Mean-field attraction and the random phase approximation

1. Premises and conventions

A fluid of identical classical particles in three dimensions is held at temperature T and chemical potential μ in an external potential φ(r). Write β = 1/(k_BT), and let ρ(r) be the mean number density. The symbols r and r′ are position vectors, and s = |r − r′| is their separation.

Premise 1 (interaction). The particles interact in pairs through

u(s) = u_hs(s) + u_att(s).   (1)

The hard-sphere part u_hs is infinite for s < σ and zero otherwise, with a fixed diameter σ. The attraction u_att is specified for every s, including s < σ. It is bounded, nowhere positive and independent of temperature and density, and its volume integral is finite and nonzero.

Premise 2 (variational principle). By the basic theorem of classical density functional theory, there is an intrinsic free energy F[ρ], independent of φ, such that the equilibrium density minimizes

Ω[ρ] = F[ρ] + ∫ ρ(r)[φ(r) − μ] d³r.   (2)

The minimum equals −k_BT ln Ξ, where Ξ is the grand partition function. We split F into an ideal and an excess part, F = F_id + F_ex, with

F_id[ρ] = k_BT ∫ ρ(r){ln[ρ(r)Λ³] − 1} d³r,   (3)

where Λ is the thermal de Broglie wavelength. The functional F_hs[ρ] of hard spheres without attraction is taken as given, and it includes F_id.

The pair direct correlation function is defined by

c₂(r, r′) = −β δ²F_ex/δρ(r)δρ(r′),   (4)

and c_hs denotes the same function for the hard spheres. In a uniform fluid both depend on the positions through s. A hat marks the three-dimensional Fourier transform, so that û(q) = ∫ u_att(|r|) exp(−iq·r) d³r. In particular, ĉ_hs(0) is the transform at zero wave number, which is the volume integral of c_hs. Statements about bulk phases refer to uniform fluid states in the thermodynamic limit.

2. Switching on the attraction

Connect the hard spheres to the full fluid through the pair potentials u_hs + λu_att, with λ running from 0 to 1. We want F and F_hs at the same density profile, so the profile has to be held fixed along the way.

Premise 3 (path). For each λ there is an external potential φ_λ(r), differentiable in λ, for which the chosen ρ(r) is the equilibrium density.

Let U_att be the sum of u_att over all pairs of particles in a configuration. The parameter λ enters the Boltzmann factor in two places: in λU_att and in the sum of φ_λ over the particles. Differentiating Ω_λ = −k_BT ln Ξ_λ at fixed T and μ brings down the equilibrium average of each derivative:

dΩ_λ/dλ = ⟨U_att⟩_λ + ∫ ρ(r) [∂φ_λ(r)/∂λ] d³r.   (5)

Stop and predict: which of these two terms survives in the derivative of the intrinsic free energy F_λ?

By (2), F_λ = Ω_λ − ∫ ρ(φ_λ − μ) d³r. Since ρ does not change with λ, the derivative of the subtracted integral cancels the second term of (5). The first term survives:

dF_λ/dλ = ⟨U_att⟩_λ.   (6)

To write this average as an integral, introduce the pair density ρ₂(r, r′; λ), the average of δ(r − r_i)δ(r′ − r_j) summed over all ordered pairs of different particles i and j. Each pair appears twice in that sum, so the average of U_att carries a factor 1/2. Integrating (6) from 0 to 1 gives

F[ρ] = F_hs[ρ] + (1/2) ∫₀¹ dλ ∫∫ ρ₂(r, r′; λ) u_att(s) d³r d³r′.   (7)

3. The mean-field functional

Equation (7) requires the pair density at every stage of the path. Define the total correlation function h_λ by ρ₂(r, r′; λ) = ρ(r)ρ(r′)[1 + h_λ(r, r′)]. The part containing the 1 does not depend on λ, and (7) becomes

F = F_hs + F_att + F_corr,   (8)

F_att = (1/2) ∫∫ ρ(r)ρ(r′) u_att(s) d³r d³r′,

F_corr = (1/2) ∫₀¹ dλ ∫∫ ρ(r)ρ(r′) h_λ(r, r′) u_att(s) d³r d³r′.

Stop and predict: which term must be removed to leave a functional that can be evaluated from F_hs, u_att and ρ alone?

The unknown correlations all sit in F_corr.

Premise 4 (mean field). F_corr is set to zero. Equivalently, the pair density in the attractive term of (7) is replaced by the product ρ(r)ρ(r′).

The result is the mean-field attraction functional,

F[ρ] = F_hs[ρ] + (1/2) ∫∫ ρ(r)ρ(r′) u_att(|r − r′|) d³r d³r′.   (9)

From here on, F means this functional. The correlations of the hard-sphere fluid remain in it through F_hs.

Stop and predict: two particles cannot come closer than σ. Does (9) then depend on the values given to u_att for s < σ?

It does. Inside the core the pair density vanishes, so h_λ = −1 there, and the core contributions to F_att and F_corr cancel in (8). Premise 4 removes one partner of that cancellation. The continuation of u_att into the core is therefore part of the definition of the approximation, and it has to be stated with any numerical result.

4. The first derivative: a self-consistent field

Replace ρ by ρ + δρ in F_att. Because F_att is quadratic in the density, its expansion ends at second order.

Stop and predict: does the factor 1/2 appear in the term linear in δρ?

There are two linear terms, one containing δρ(r)ρ(r′) and one containing ρ(r)δρ(r′). Exchanging the names r and r′ turns one into the other, because u_att depends on the separation. Their sum cancels the factor 1/2:

F_att[ρ + δρ] = F_att[ρ] + ∫ w(r) δρ(r) d³r + (1/2) ∫∫ δρ(r)δρ(r′) u_att(s) d³r d³r′,   (10)

where w(r) = ∫ ρ(r′) u_att(|r − r′|) d³r′. Thus δF_att/δρ(r) = w(r). Setting the first derivative of (2) to zero gives the equilibrium condition

δF_hs/δρ(r) + w(r) + φ(r) = μ.   (11)

This is the equilibrium condition of plain hard spheres in the potential φ + w. The added potential w is the mean field. It is generated by the density that it helps to determine, so (11) must be solved self-consistently.

5. The second derivative: the random phase approximation

The last term of (10) shows that δ²F_att/δρ(r)δρ(r′) = u_att(s).

Stop and predict: does the attraction raise or lower the direct correlation function?

The ideal part of (9) is contained in F_hs, so all of F_att belongs to the excess free energy. Definition (4) multiplies its second derivative by −β:

c₂(r, r′) = c_hs(r, r′) − βu_att(|r − r′|).   (12)

Since u_att is nowhere positive, the attraction raises c₂ wherever it acts. Equation (12) is called the random phase approximation, or RPA. It holds for any profile, and the density dependence of c₂ lies entirely in c_hs.

To find the structure that (12) implies, take a uniform fluid of density ρ. Two derivatives of (3) give k_BT δ(r − r′)/ρ. Adding the excess part,

δ²F/δρ(r)δρ(r′) = k_BT [δ(r − r′)/ρ − c₂(s)].   (13)

Apply a weak potential δφ at fixed μ. To first order, the equilibrium condition δF/δρ + φ = μ says that the convolution of (13) with δρ equals −δφ. A Fourier transform turns the convolution into a product, so the amplitudes δρ_q and δφ_q at wave number q obey

δρ_q = −βρ S(q) δφ_q,   with S(q) = 1/[1 − ρĉ₂(q)].   (14)

By the classical fluctuation-response theorem, S(q) is the static structure factor, provided that the uniform state is stable. Let S_hs = 1/(1 − ρĉ_hs) be that of hard spheres at the same density. Inserting the transform of (12) gives

1/S(q) = 1/S_hs(q) + βρû(q).   (15)

Stop and predict: can you obtain (15) from the mean field of Section 4, without using c₂?

The hard spheres respond to the total potential, whose amplitude is δφ_q + û(q)δρ_q. Hence

δρ_q = −βρS_hs(q)[δφ_q + û(q)δρ_q].

Collecting the terms in δρ_q gives S = S_hs/(1 + βρûS_hs), which is (15). Solving by repeated substitution instead gives S = S_hs(1 + g + g² + …), with g = −βρûS_hs, and this series converges for |g| < 1. Each power of g is one more round in which a density change creates a mean field and the hard spheres respond to it.

6. The bulk pressure

For a uniform density in a volume V, change variables in (9) to one position and the relative position. The first integral gives V and the second gives û(0). Define

a = −(1/2) ∫ u_att(|r|) d³r = −û(0)/2.   (16)

By Premise 1, a is positive and independent of T and ρ. The free energy per volume, f = F/V, is then

f(ρ) = f_hs(ρ) − aρ².   (17)

Stop and predict: the attraction contributes −aρ² to f. What does it contribute to the chemical potential and to the pressure?

With N = ρV particles, F = Vf(N/V). Differentiating with respect to N at fixed V and T gives μ = ∂f/∂ρ, so μ = μ_hs − 2aρ. Differentiating with respect to V at fixed N and T gives P = −∂F/∂V = ρ ∂f/∂ρ − f. The attraction contributes −2aρ² + aρ² to this combination, and therefore

P = P_hs − aρ².   (18)

The whole function u_att enters the bulk thermodynamics through the single number a. Two attractions of different shape but equal volume integral, added to the same hard spheres, give the same equation of state. By (15), their structure factors differ wherever their transforms differ.

7. Stability and the spinodal

Give the uniform fluid a small modulation δρ = A cos(q·r), with q ≠ 0. The modulation adds no particles, so the first-order change in F vanishes. The second-order change is half the double integral of (13) with δρ(r)δρ(r′). Since the square of the cosine averages to 1/2,

ΔF/V = (k_BT A²/4ρ)[1 − ρĉ₂(q)].

The uniform state resists the modulation when the bracket is positive and is unstable when it is negative. The spinodal is defined as the set of states at which the bracket vanishes in the limit q → 0.

Stop and predict: at which wave number does the attraction lower the bracket most?

The attraction adds βρû(q) to the bracket. By symmetry, û(q) is the integral of u_att(|r|) cos(q·r). Because u_att ≤ 0 and the cosine does not exceed 1, we have û(q) ≥ û(0) = −2a. The lowering is greatest at q = 0, where it amounts to 2βaρ.

The same limit can be reached through the pressure. In a uniform fluid without external potential, μ = δF/δρ. A uniform change of density therefore changes μ by that amount times the volume integral of (13), so β ∂μ/∂ρ = 1/ρ − ĉ₂(0). Differentiating P = ρμ − f at fixed T gives ∂P/∂ρ = ρ ∂μ/∂ρ. Together these yield the compressibility relation

β ∂P/∂ρ = 1 − ρĉ₂(0).   (19)

The argument applies equally to F_hs and gives β ∂P_hs/∂ρ = 1 − ρĉ_hs(0).

Stop and predict: do the pressure (18) and the correlation function (12) give the same result when inserted in (19)?

Differentiating (18) makes the left side β ∂P_hs/∂ρ − 2βaρ. Transforming (12) gives ĉ₂(0) = ĉ_hs(0) + 2βa, which makes the right side 1 − ρĉ_hs(0) − 2βaρ. The two agree:

β ∂P/∂ρ = 1/S(0) = 1 − ρĉ_hs(0) − 2βaρ.   (20)

The spinodal condition is therefore

1 − ρĉ_hs(0) = 2βaρ.   (21)

As this condition is approached from the stable side, the isotherm becomes flat and S(0) diverges. The ratio g of Section 5, taken at q = 0, tends to 1 at the same point.

8. Carnahan-Starling repulsion and the critical point

Let b = πσ³/6 be the volume of one sphere and η = ρb the packing fraction.

Premise 5 (reference fluid). The uniform states of F_hs are taken to obey the Carnahan-Starling equation for 0 < η < 1:

βP_hs/ρ = Z(η) = (1 + η + η² − η³)/(1 − η)³.   (22)

The hard-sphere form of (19) now fixes the left side of (21). It equals d(ηZ)/dη, which we call K(η):

1 − ρĉ_hs(0) = K(η) = (1 + 4η + 4η² − 4η³ + η⁴)/(1 − η)⁴.   (23)

K is positive throughout the interval, since 4η² exceeds 4η³ there.

Stop and predict: can the units of temperature and pressure be chosen so that a and σ disappear from the equation of state?

The ratio a/b is an energy and a/b² is a pressure. Define t = k_BTb/a and p = Pb²/a. Multiplying (18) by b²/a gives

p = tηZ(η) − η².   (24)

Neither a nor σ remains. The slope of an isotherm is ∂p/∂η = tK − 2η, and the spinodal (21) becomes

t_s(η) = 2η/K(η).   (25)

The slope can thus be written as K(t − t_s). States below the curve t_s(η) are unstable to long-wavelength modulations.

Stop and predict: the critical point has ∂p/∂η = 0 and ∂²p/∂η² = 0. Where on the spinodal does it lie?

With a prime for d/dη, the second derivative is K′(t − t_s) − Kt_s′. On the spinodal its first term is zero, so the critical point requires t_s′ = 0. From (25), t_s′ = 2(K − ηK′)/K². Differentiating (23) gives

K′ = (8 + 20η − 4η²)/(1 − η)⁵.

Over the same denominator, K has the numerator 1 + 3η − 8η³ + 5η⁴ − η⁵. Subtracting 8η + 20η² − 4η³ from it shows that K − ηK′ = Q(η)/(1 − η)⁵, and the critical condition is

Q(η) = 1 − 5η − 20η² − 4η³ + 5η⁴ − η⁵ = 0.   (26)

Stop and predict: how many roots does Q have between 0 and 1, and can the attraction move them?

The end values are Q(0) = 1 and Q(1) = −24. The derivative Q′ = −5 − 40η − 12η² + 20η³ − 5η⁴ is negative on the interval, because 40η exceeds 20η³. There is therefore one root, η_c. Since t_s′ has the sign of Q, this root is the maximum of the spinodal. The coefficients of Q are pure numbers, so the root is independent of u_att.

Solve (26) numerically and insert the root in (25). Equation (24) then gives P/(ρk_BT) = Z − η/t, which on the spinodal equals Z − K/2. The results are

η_c = 0.1304,
k_BT_c = 0.09433 a/b,
P_c/(ρ_c k_BT_c) = 0.359.   (27)

At fixed σ, doubling a doubles the critical temperature and the critical pressure and leaves the critical density unchanged.

9. Coexisting vapor and liquid

The function t_s tends to zero at both ends of the interval. For each t below its maximum t_c, equation (25) therefore has two roots, and the isotherm has two rising branches separated by an unstable stretch. Two phases at the same temperature coexist when their pressures and their chemical potentials are equal, so we still need μ.

Write f_hs = ρk_BT[ln(ρΛ³) − 1 + ψ(η)], where the excess part ψ vanishes at η = 0. The relation P = ρ ∂f/∂ρ − f gives Z = 1 + ηψ′. With (22), this means ψ′ = (4 − 2η)/(1 − η)³, whose integral is

ψ = (4η − 3η²)/(1 − η)².

Differentiating f_hs gives βμ_hs = ln(ρΛ³) + ψ + Z − 1. The term k_BT ln(Λ³/b) is the same in both phases, so we remove it and define m = (b/a)[μ − k_BT ln(Λ³/b)]. Including the attractive part −2aρ,

m = t[ln η + (8η − 9η² + 3η³)/(1 − η)³] − 2η.   (28)

The packing fractions η_v of the vapor and η_l of the liquid satisfy

p(η_v) = p(η_l),   m(η_v) = m(η_l).   (29)

Stop and predict: at a given t, can more than one pressure satisfy (29)?

At a trial pressure p, take one root of (24) on each rising branch and form D = m(η_l) − m(η_v). The relation ∂P/∂ρ = ρ ∂μ/∂ρ reads dm/dp = 1/η along either branch. Hence dD/dp = 1/η_l − 1/η_v, which is negative, and D has at most one zero. Started close enough to the zero, Newton's method locates it by repeating the replacement

p → p − D/(1/η_l − 1/η_v).   (30)

Equations (24) and (28) contain η and t and no parameter of the interaction. Under Premises 1 to 5, every attraction therefore gives the same coexistence curve in the variables η and T/T_c.

Where do the coexisting phases lie relative to the unstable states? The figure shows the coexistence curve (29) and the spinodal (25) as T/T_c against η, with the vapor on the left and the liquid on the right; the two curves touch at their common maximum, the critical point at η_c = 0.1304. Below the spinodal the uniform fluid is unstable, while between the curves it still resists weak long-wavelength modulations, although its density lies between those of the coexisting phases.

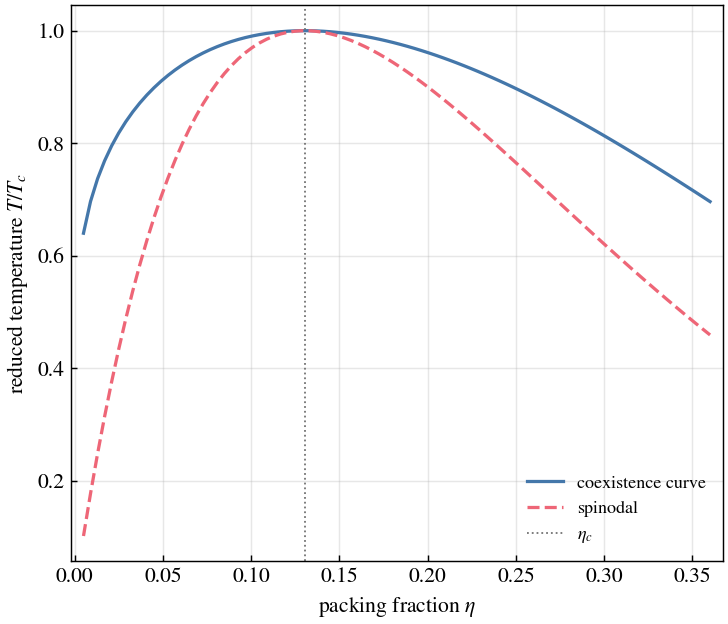

10. Numerical illustration: a hard-core Yukawa vapor and liquid

Take a model process gas in equilibrium with its own liquid, with molecules represented by hard spheres with a Yukawa attraction:

u_att(s) = −ε(σ/s) exp[−z(s/σ − 1)] for s ≥ σ,
u_att(s) = −ε for s < σ.   (31)

The second line is our choice of continuation into the core. The assumed parameters are σ = 0.5 nm, ε/k_B = 250 K and z = 2, and the temperature is T = 260 K. All the values below belong to this model.

With x = s/σ, equation (16) becomes

a = 2πεσ³[∫₀¹ x² dx + ∫₁^∞ x exp(−z(x − 1)) dx] = 2πεσ³(1/3 + 1/z + 1/z²).   (32)

Dividing by b gives a/b = ε(4 + 12/z + 12/z²) = 13.0 ε, in which the term 4ε comes from the core. Equations (27) then give

T_c = 307 K,   ρ_c = 1.99 nm⁻³,   P_c = 3.03 MPa.

The chosen temperature corresponds to t = 0.0800, or T/T_c = 0.848. The two roots of (25) are η = 0.0687 and η = 0.220, and the uniform fluid is unstable between them. Iterating (30), starting from 0.7 times the pressure at the smaller root, gives the coexistence pressure P = 1.27 MPa, with

vapor: η_v = 0.0311, ρ_v = 0.476 nm⁻³,
liquid: η_l = 0.280, ρ_l = 4.28 nm⁻³.

Stop and predict: is S(0) in these two phases larger or smaller than for hard spheres at the same densities?

In reduced variables, (20) reads 1/S(0) = K − 2η/t, whereas 1/S_hs(0) = K. Both phases lie on rising branches, where the difference is positive, so S(0) is larger than S_hs(0) in each. In the vapor the attraction raises it from 0.781 to 1.99. In the liquid it raises it from 0.114 to 0.566.

For a modulation of finite wavelength we need û(q). The angular integration gives û(q) = (4π/q) ∫₀^∞ s u_att(s) sin(qs) ds. Inserting (31) and writing κ = qσ, the core and the tail contribute one term each:

û(q) = −4πεσ³[(sin κ − κ cos κ)/κ³ + (z sin κ + κ cos κ)/(κ(z² + κ²))].   (33)

As κ → 0, the bracket tends to 1/3 + 1/z + 1/z², which recovers û(0) = −2a. In the liquid, the shift βρû(q) of 1/S in (15) is −7.01 at q = 0. At q = 2π/σ, a wavelength of one diameter, it is 0.0151, less than a hundredth as large in magnitude.

Stop and predict: if u_att is set to zero inside the core, which of T_c and η_c changes?

The term 4ε drops out of a/b, while equation (26) is untouched. The critical temperature falls from 307 K to 212 K, below the chosen temperature, so that version of the functional has no vapor-liquid coexistence at 260 K. Its critical packing fraction is still η_c = 0.1304.